Thickness profile of a small cosine-power source on a parallel plane

Problem

A small source emits a total mass M into the half-space in front of it. The mass emitted per solid angle is proportional to cosⁿθ, where θ is measured from the normal of the emitting surface. A receiving plane lies parallel to that surface at the height h.

(a) Derive the film thickness t at the distance r from the axis of the source.
(b) Find the fraction of M that lands on a centred disc of radius a, and verify that the whole plane receives M.
(c) Find the radius at which the thickness has fallen to half, and the relative drop in thickness from the centre of the disc to its edge.
(d) Find the smallest height that keeps this drop within a given tolerance, and relate the drop to the collected fraction.
(e) Evaluate the results for silver evaporated from a narrow deep crucible onto a glass plate.

Premises and conventions

P1. The source is a point at the origin: "small" means that all atoms are taken to start from this point. The z axis is the normal of the emitting surface. The polar angle θ is measured from this axis, and φ is the azimuth about it. Angles in the formulas are in radians.

P2. The mass emitted per solid angle during the whole deposition is J(θ) = J₀ cosⁿθ for 0 ≤ θ < π/2, independent of φ. The exponent n ≥ 0 is a real constant. Nothing is emitted into z < 0, and M is the total mass emitted into z > 0.

P3. The atoms travel in straight lines, without collisions and without obstacles between the source and the receiving plane.

P4. The receiving surface is the plane z = h and is at rest relative to the source. Its position is taken as fixed while the film grows. Every atom that arrives sticks and stays where it lands.

P5. The film has a uniform mass density ρ. Its thickness, measured along the normal of the plane, is t = σ/ρ, where σ is the deposited mass per area.

The results below hold under P1 to P5. The notation ∫[b, c] f(x) dx means the integral of f from x = b to x = c.

Solution

(a) The thickness profile

Step 1. Normalise the emission law.

The element of solid angle is dΩ = sinθ dθ dφ. By P2, the integral of J over the forward half-space equals M. Since J does not depend on φ, the integral over the azimuth gives a factor 2π:

M = 2π J₀ ∫[0, π/2] cosⁿθ sinθ dθ.

Substitute c = cosθ, so that dc = −sinθ dθ. The limits θ = 0 and θ = π/2 become c = 1 and c = 0, and the minus sign restores their ascending order:

M = 2π J₀ ∫[0, 1] cⁿ dc = 2π J₀/(n + 1).

Solving for J₀ gives the normalised emission law

J(θ) = [M(n + 1)/(2π)] cosⁿθ.   (1)

Step 2. Connect the direction of emission with the point of arrival.

By P3, an atom emitted at the angle θ follows a straight line to the plane. The height h, the radius r and the path length R form a right triangle with the angle θ at the source. Therefore

r = h tanθ,   R = h/cosθ,   cosθ = (1 + r²/h²)^(−1/2).   (2)

As θ increases from 0 towards π/2, r increases steadily from 0 without bound. Each direction in the forward half-space thus corresponds to one point of the plane, and each point to one direction.

Step 3. Find the solid angle per area of the plane.

The directions between θ and θ + dθ, taken over all azimuths, fill the solid angle

dΩ = 2π sinθ dθ.

They meet the plane in a ring of area dA = 2πr dr. Differentiating the first relation in (2) gives dr = h dθ/cos²θ, and so

dA = 2π (h tanθ)(h dθ/cos²θ) = 2πh² sinθ dθ/cos³θ.

Dividing the solid angle by the area cancels the factor 2π sinθ dθ:

dΩ/dA = cos³θ/h².   (3)

Equation (3) extends to the axis by continuity. It can also be obtained by projection. Because the plane is parallel to the emitting surface, its normal lies along z, and the angle of incidence equals the angle of emission θ. An area dA then presents the area dA cosθ perpendicular to the ray and subtends dΩ = dA cosθ/R². Inserting R = h/cosθ reproduces (3).

Step 4. Balance the mass.

The mass emitted into dΩ is J dΩ. By P3 all of it reaches the corresponding area dA, and by P4 it stays there. Hence σ dA = J dΩ. With (1) and (3),

σ = J dΩ/dA = [M(n + 1)/(2πh²)] (cosθ)^(n + 3).   (4)

Of the n + 3 powers of the cosine, n come from the emission law, two from the inverse square of the path length, and one from the oblique incidence.

Step 5. Convert to thickness.

Divide (4) by ρ, as P5 prescribes, and replace cosθ by means of (2). The required profile is

t(r) = [M(n + 1)/(2πρh²)] (1 + r²/h²)^(−(n + 3)/2).   (5)

The thickness on the axis and the relative profile are

t₀ = M(n + 1)/(2πρh²),   t(r)/t₀ = (1 + r²/h²)^(−(n + 3)/2).   (6)

The quotient M/(ρh²) is a volume divided by an area, so t has the dimension of a length. The relative profile is fixed by n and r/h and contains neither M nor ρ.

For uniform emission into the half-space, n = 0, equation (5) gives t = [M/(2πρh²)] (1 + r²/h²)^(−3/2). For Lambert's cosine law, n = 1, it gives t = [M/(πρh²)] (1 + r²/h²)^(−2).

(b) Collected fraction and conservation of mass

Step 6. Integrate the profile over the disc.

Let the disc have the radius a > 0 and its centre on the axis, and define u = a²/h². The mass m on the disc is the sum of the masses of its rings:

m = ∫[0, a] ρ t(r) 2πr dr = [M(n + 1)/h²] ∫[0, a] r (1 + r²/h²)^(−(n + 3)/2) dr.

Substitute w = 1 + r²/h², for which r dr = (h²/2) dw. The limits become 1 and 1 + u:

m = [M(n + 1)/2] ∫[1, 1 + u] w^(−(n + 3)/2) dw.

An antiderivative of the integrand is −[2/(n + 1)] w^(−(n + 1)/2). The collected fraction η = m/M is therefore

η = 1 − (1 + u)^(−(n + 1)/2).   (7)

Since n + 1 > 0, the second term tends to zero as a grows without bound. Thus η tends to 1, and the whole plane receives the emitted mass M.

As a second check, the disc subtends a cone of half-angle θₐ with tanθₐ = a/h. Integrating (1) over this cone with the substitution of Step 1 gives the fraction 1 − (cosθₐ)^(n + 1), which equals (7) by (2).

The thickness averaged over the area of the disc is the film volume m/ρ divided by πa²:

t_mean = Mη/(πρa²).   (8)

(c) Shape of the profile

Step 7. Locate the maximum and the half-thickness radius.

Differentiating (5) by the chain rule gives

dt/dr = −(n + 3) t₀ (r/h²) (1 + r²/h²)^(−(n + 5)/2).

The slope is zero at r = 0 and negative for r > 0. On a centred disc the film is therefore thickest at the centre and thinnest at the edge.

Setting t/t₀ = 1/2 in (6) gives 1 + r²/h² = 2^(2/(n + 3)). The half-thickness radius is

r_half = h √[2^(2/(n + 3)) − 1].   (9)

At fixed M, ρ and h, a larger n raises t₀ in proportion to n + 1 and reduces r_half, because the exponent 2/(n + 3) decreases.

Step 8. Find the edge drop and bound it.

Define the edge drop as δ = [t₀ − t(a)]/t₀. By Step 7 it is the difference between the largest and the smallest thickness on the disc, divided by the largest. From (6),

δ = 1 − (1 + u)^(−(n + 3)/2).   (10)

Write p = (n + 3)/2. The function (1 + u)^(−p) is smooth for u ≥ 0, so Taylor's theorem with the Lagrange remainder gives

(1 + u)^(−p) = 1 − pu + [p(p + 1)/2] u² (1 + ξ)^(−p − 2)

for some ξ between 0 and u. The factor (1 + ξ)^(−p − 2) lies between 0 and 1, and p(p + 1)/2 = (n + 3)(n + 5)/8. It follows that

(n + 3)u/2 − (n + 3)(n + 5)u²/8 < δ < (n + 3)u/2.   (11)

The parabolic estimate δ ≈ (n + 3)a²/(2h²) thus overstates the drop, by less than (n + 3)(n + 5)a⁴/(8h⁴).

(d) Height required for a given uniformity

Step 9. Invert the edge drop.

Let the tolerance be δ ≤ ε, with 0 < ε < 1. By (10) this condition reads (1 + u)^(−(n + 3)/2) ≥ 1 − ε. Raising both positive sides to the negative power −2/(n + 3) reverses the inequality:

1 + a²/h² ≤ (1 − ε)^(−2/(n + 3)).

Solving for the height gives

h ≥ h_min = a/√[(1 − ε)^(−2/(n + 3)) − 1].   (12)

By (6), the mass that must be emitted to produce a prescribed centre thickness is

M = 2πρh²t₀/(n + 1).   (13)

At fixed n, ρ and t₀, the required mass therefore grows as the square of the height.

Step 10. Eliminate the geometry between η and δ.

Equation (10) gives 1 + u = (1 − δ)^(−2/(n + 3)). Inserting this into (7) yields

η = 1 − (1 − δ)^((n + 1)/(n + 3)).   (14)

Both the base 1 − δ and the exponent (n + 1)/(n + 3) lie between 0 and 1, so the power exceeds 1 − δ. Consequently η < δ: under P1 to P5, a centred disc collects a fraction of the emitted mass that is smaller than its edge drop.

(e) Numerical illustration

Silver is evaporated from a narrow deep crucible, represented by the point source of P1 with the given exponent n = 6. The glass plate is taken as a disc of diameter 50 mm, centred on the axis at h = 250 mm. The emitted mass is M = 0.1 g. The deposit is treated as a model film with an assumed density ρ = 10 g/cm³. The thicknesses below are therefore those of the model film; the masses per area, the ratios and the heights do not depend on ρ.

Geometry. The radius of the plate is a = 25 mm. This gives u = a²/h² = 0.0100 and a half-angle θₐ = 5.71°. The exponent of the profile is −(n + 3)/2 = −4.5.

Centre. Equation (4) at θ = 0 gives a mass per area of 1.78 g/m². Dividing by the assumed density gives t₀ = 178.3 nm.

Profile. Equation (6) gives the following values across the plate.

r = 0 mm:   t/t₀ = 1,   t = 178.3 nm
r = 6.25 mm:   t/t₀ = 0.9972,   t = 177.8 nm
r = 12.50 mm:   t/t₀ = 0.9888,   t = 176.3 nm
r = 18.75 mm:   t/t₀ = 0.9751,   t = 173.8 nm
r = 25.00 mm:   t/t₀ = 0.9562,   t = 170.4 nm

By (9), the half-thickness radius on the receiving plane is 102 mm, which lies beyond the edge of the plate.

The distance r from the axis is varied in the figure, which shows the relative thickness (6) at h = 250 mm for the crucible (n = 6), for Lambert's law (n = 1) and for uniform emission (n = 0). The profile narrows as n grows: it falls to half at 192 mm for uniform emission and at 161 mm for Lambert's law, against 102 mm for the crucible. The plate, with its edge at a = 25 mm, covers only the nearly flat top of each curve.

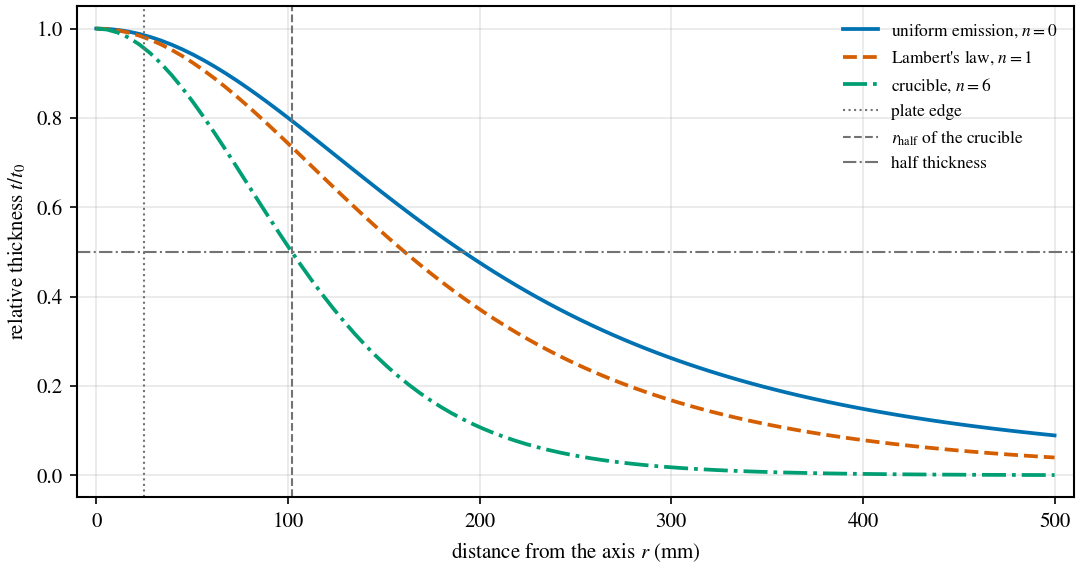

Uniformity. Equation (10) gives δ = 4.379 %. This lies between the bounds 4.376 % and 4.500 % of (11).

Collected mass. Equation (7) gives η = 3.42 %, smaller than δ as (14) requires. The plate receives m = 0.00342 g. By (8) the mean thickness is 174.3 nm, between the edge and centre values.

Tolerance. The plate at h = 250 mm fails a tolerance of ε = 2 %. By (12), meeting it requires a height of at least h_min = 373 mm. At that height, (14) gives a collected fraction of 1.56 %. By (13), keeping the centre thickness at 178.3 nm then requires an emitted mass of 0.222 g, which is 2.22 times the original mass.